## How do I extract the carrier-loss parameter from the residual resistance of a partly ordered FeCo line?

**Question.** I have a thin equiatomic FeCo line on an oxidised wafer. It was first quenched into the disordered body-centred state and then annealed four times, each time further towards B2 order. After each step I have its resistance $R$ at 4 K, which I treat as residual resistance, and the long-range order parameter $S$ from diffraction. The values are made up for this exercise and rounded as readings would be.

| state | $S$ | $R$ (Ω) |
|---|---|---|
| 0 (quenched) | 0 | 83.7 |
| 1 | 0.35 | 76.9 |
| 2 | 0.52 | 68.8 |
| 3 | 0.68 | 54.9 |
| 4 | 0.81 | 39.5 |

- Each $R$ has an independent relative standard error of 0.003.
- Each non-zero $S$ has an independent standard error of 0.01.
- The line is 0.05 mm long, 1000 ± 20 nm wide and 50 ± 1.5 nm thick. I take the length as error-free and the geometry as unchanged by the anneals.
- The Fe fraction is one half to within 0.01.

The law $\rho_0=\rho_{\rm dis}(1-S^2)$ predicts 28.8 Ω for state 4, far below my reading. I am told that superlattice gaps also remove carriers, in proportion to $S^2$. Can I get both the disordered resistivity and the strength of that carrier loss from these data, and how do my errors carry through?

---

**Answer.** Yes. The carrier loss follows from resistance *ratios*, so the geometry drops out of it. The geometry enters when you convert $R_0$ into a resistivity.

### The model

Let $x$ be the Fe fraction and let $p_\alpha$, $p_\beta$ be the probabilities of finding Fe on the two B2 sublattices, which have equal numbers of sites. The convention is $S=p_\alpha-p_\beta$, so

$$p_\alpha=x+\tfrac{S}{2},\qquad p_\beta=x-\tfrac{S}{2}.$$

Let the Fe and Co site potentials differ by $\Delta$, and let the sites of each sublattice be occupied independently. The mean potential of each sublattice is periodic and does not scatter Bloch electrons. What scatters is the deviation from that mean, whose variance on a sublattice with Fe probability $p$ is $\Delta^2p(1-p)$. The average over both sublattices is

$$\Delta^2\left[x(1-x)-\tfrac{S^2}{4}\right]\;\longrightarrow\;\tfrac{\Delta^2}{4}(1-S^2)\quad\text{at }x=\tfrac12 .$$

In the Born approximation, with the density of final states and the electron weights on the sublattices held at their disordered values, the scattering rate is proportional to this variance:

$$\frac1\tau=\frac{1-S^2}{\tau_{\rm dis}} .$$

The periodic part of the potential opens superlattice gaps. The model describes their effect by multiplying the effective carrier number $n/m$ by $1-AS^2$, with $0\le A<1$. Since $\sigma=(n/m)e^2\tau$,

$$\boxed{\;\rho_0(S)=\rho_{\rm dis}\,\frac{1-S^2}{1-AS^2}\;}$$

The two unknowns are $\rho_{\rm dis}$ and $A$. In terms of conductivity the law is a straight line in $1/(1-S^2)$:

$$\frac1{\rho_0}=\frac1{\rho_{\rm dis}}\left[A+\frac{1-A}{1-S^2}\right].$$

This form also covers a current carried by two independent spin channels. If each channel $s$ obeys the law with its own disordered conductivity $\sigma_s$ and its own $A_s$, the sum of the two lines is again such a line, with

$$\frac{1}{\rho_{\rm dis}}=\sum_s\sigma_s,\qquad A=\frac{\sum_s\sigma_sA_s}{\sum_s\sigma_s}.$$

Your data then determine this weighted mean, and not the separate $A_s$.

### Inverting one state

State 0 has $S=0$, so $R_0$ is the disordered resistance. A small undetected order $S_0$ would change $\ln R_0$ by $-(1-A)S_0^2$, which is second order in $S_0$ and is dropped here. For each annealed state $i$, solving the law for $A$ gives

$$A_i=\frac{1}{S_i^2}\left[1-(1-S_i^2)\frac{R_0}{R_i}\right].$$

Each anneal therefore yields its own estimate, and the model requires the four to agree within their errors.

### How the errors enter

Differentiate $A_i$ and eliminate $R_0/R_i$ with the model. To first order,

$$\delta A_i=P_i\left(\frac{\delta R_i}{R_i}-\frac{\delta R_0}{R_0}\right)+Q_i\,\delta S_i,$$

$$P_i=\frac1{S_i^2}-A,\qquad Q_i=\frac{2(1-A)}{S_i(1-S_i^2)} .$$

The two coefficients behave differently:

- $P_i$ grows as $S_i\to0$, because a weakly ordered state barely differs from the reference.
- $Q_i$ grows at both ends. Near $S=1$ the factor $1-S^2$ is small, so a given error in $S$ is a large relative error in the scattering rate.

Let $\varepsilon$ be the relative error of a resistance and $\delta$ the error of $S$. The part of the variance that belongs to state $i$ alone is

$$s_i^2=\varepsilon^2P_i^2+\delta^2Q_i^2 .$$

The error of $R_0$ is common to all four estimates and must not be averaged as if it were independent. For any linear combination $\sum_i g_iA_i$ with fixed coefficients,

$$\operatorname{var}\Big(\sum_i g_iA_i\Big)=\sum_i g_i^2s_i^2+\varepsilon^2\Big(\sum_i g_iP_i\Big)^2. \tag{1}$$

To evaluate $P_i$ and $Q_i$ I insert the plain mean of the four $A_i$, which is 0.396.

| state | $A_i$ | $P_i$ | $Q_i$ | $s_i$ |
|---|---|---|---|---|
| 1 | 0.367 | 7.77 | 3.93 | 0.046 |
| 2 | 0.416 | 3.30 | 3.18 | 0.033 |
| 3 | 0.390 | 1.77 | 3.30 | 0.033 |
| 4 | 0.413 | 1.13 | 4.33 | 0.043 |

In all four states $\delta Q_i$ exceeds $\varepsilon P_i$, so the diffraction error contributes more to $s_i$ than the resistance reading does.

### Combining the four states

Use the weights $w_i=1/s_i^2$, held fixed, and write $\langle f\rangle=\sum_iw_if_i/\sum_iw_i$ for a weighted mean. The estimate is $\langle A\rangle$. Putting $g_i=w_i/\sum_jw_j$ into (1) gives

$$\operatorname{var}\langle A\rangle=\frac1{\sum_iw_i}+\varepsilon^2\langle P\rangle^2 .$$

With your data,

$$A=\langle A\rangle:$$ 0.399 ± 0.021.

The value $A=0$ lies more than ten standard errors away. Within this model, the carrier loss is therefore needed to describe your readings.

$S$ runs from 0 to 1 in the plot, which compares your readings with the law for $A=\langle A\rangle$ = 0.399 and for $A=0$, both with $R_0$ held at 83.7 Ω. The curve with carrier loss follows the readings, while the one without it passes below all four annealed states.

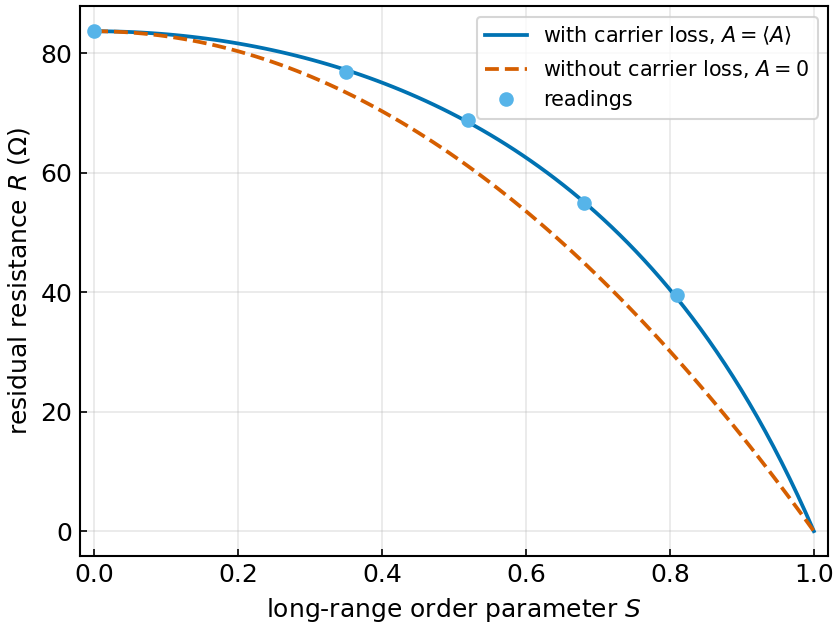

To check the agreement between states, form $\sum_iw_i(A_i-\langle A\rangle)^2$. It comes to 0.93. Four values with one fitted mean and independent errors $s_i$ would give 3 on average, so the scatter is no larger than your stated errors allow.

### The disordered resistivity

With length $L$, width $b$ and thickness $t$,

$$\rho_{\rm dis}=\frac{R_0\,b\,t}{L},\qquad \left(\frac{\delta\rho_{\rm dis}}{\rho_{\rm dis}}\right)^2=\varepsilon^2+\left(\frac{\delta b}{b}\right)^2+\left(\frac{\delta t}{t}\right)^2 .$$

This gives $\rho_{\rm dis}$ = 83.7 ± 3.0 nΩ m. The thickness contributes the largest of the three terms. A better thickness measurement would sharpen $\rho_{\rm dis}$ and leave $A$ as it is.

### What if something else scatters too?

So far alloy disorder has been the sole source of scattering. Impurities or grain boundaries could add a rate that does not depend on $S$. Let that rate be $\beta/\tau_{\rm dis}$. Then

$$\frac{R_i}{R_0}=\frac{1-S_i^2+\beta}{(1+\beta)(1-AS_i^2)} .$$

If you insert this ratio into the inversion formula, which knows nothing of $\beta$, the result to first order in $\beta$ is

$$A_i=A+\beta h_i,\qquad h_i=\frac{1-AS_i^2}{1-S_i^2}\simeq\frac{R_0}{R_i}.$$

A background thus makes the apparent $A_i$ drift upwards with order, since $h_i$ rises with $S_i$ for $A<1$. You can fit this drift. Weighted least squares gives

$$\hat\beta=\frac{\langle hA\rangle-\langle h\rangle\langle A\rangle}{\langle h^2\rangle-\langle h\rangle^2},\qquad \hat A=\langle A\rangle-\hat\beta\langle h\rangle .$$

Both are linear combinations of the $A_i$, so (1) supplies their errors. The coefficients are

$$c_i=\frac{w_i\,(h_i-\langle h\rangle)}{\sum_jw_j\,\big(\langle h^2\rangle-\langle h\rangle^2\big)}\ \text{ for }\hat\beta,\qquad d_i=\frac{w_i}{\sum_jw_j}-\langle h\rangle c_i\ \text{ for }\hat A .$$

Errors of $h_i$ enter multiplied by $\beta$, and these products are dropped. The results are

- $\hat\beta$ = 0.019 ± 0.055
- $\hat A$ = 0.371 ± 0.086

The background is compatible with zero. Allowing for it nevertheless raises the error of $A$ more than threefold, because your states span a limited range of $h$ and a larger $\beta$ can be traded against a smaller $A$. Even so, $\hat A$ stays more than three standard errors above zero. If $\beta$ is present, the resistivity calculated from $R_0$ above is $\rho_{\rm dis}(1+\beta)$.

### Two systematic errors

**A common scale error in $S$.** Suppose that every reported $S$ is too large by the same factor $1+\eta$, for instance through the normalisation of the diffraction intensities. Setting $\delta S_i=\eta S_i$ shifts each estimate by

$$\delta A_i=Q_iS_i\,\eta=\frac{2(1-A)}{1-S_i^2}\,\eta .$$

For an assumed $\eta$ of 0.01, the weighted mean moves up by 0.021. That is about as large as the whole random error of $\langle A\rangle$, and more anneals of the same kind do not average it away.

This shift also resembles the background drift. Since

$$\beta h_i=\beta A+\frac{\beta(1-A)}{1-S_i^2},$$

a background $\beta$ and a scale error $\eta=\beta/2$ produce the same dependence on $S_i$ and differ by the constant $\beta A$. The drift by itself cannot tell them apart. You need an independent check of the $S$ scale or of the background.

**Composition.** For $x=\tfrac12+\xi$ the variance becomes $\tfrac{\Delta^2}{4}(1-4\xi^2-S^2)$. Repeating the first-order step shows that this acts like a background with $\beta=-4\xi^2$. At your limit for $\xi$, the weighted mean comes out too low by 5.9 × 10⁻⁴, which is less than a tenth of its random error.

### Which anneal should come next?

Consider one additional state used with $R_0$ alone. Both resistances then contribute, and the variance of its estimate is

$$2\varepsilon^2\left(\frac1{S^2}-A\right)^2+\delta^2\,\frac{4(1-A)^2}{S^2(1-S^2)^2} .$$

The second term is smallest where $S(1-S^2)$ is largest, at $S=1/\sqrt3$, whatever the value of $A$. The first term falls steadily with $S$, which pushes the optimum higher. With your errors and the plain mean of the $A_i$, the minimum is at $S$ = 0.61. The most strongly ordered state is therefore not the best one for measuring $A$ when the error of $S$ is the same in every state.

For separating $A$ from $\beta$ the aim is different: you need a wide spread of $h$, hence states at both low and high order.

### What to report

- **If you can justify $\beta=0$ and trust the $S$ scale:** $A$ = 0.399 ± 0.021.
- **If the background is unknown but the $S$ scale is sound:** $A$ = 0.37 ± 0.09, together with the fitted $\beta$.
- **Disordered resistivity $\rho_{\rm dis}$:** 83.7 ± 3.0 nΩ m, to be divided by $1+\beta$ if a background is included.

These values rest on independent site occupation at given $S$, Born scattering with unchanged final states, and a carrier loss proportional to $S^2$.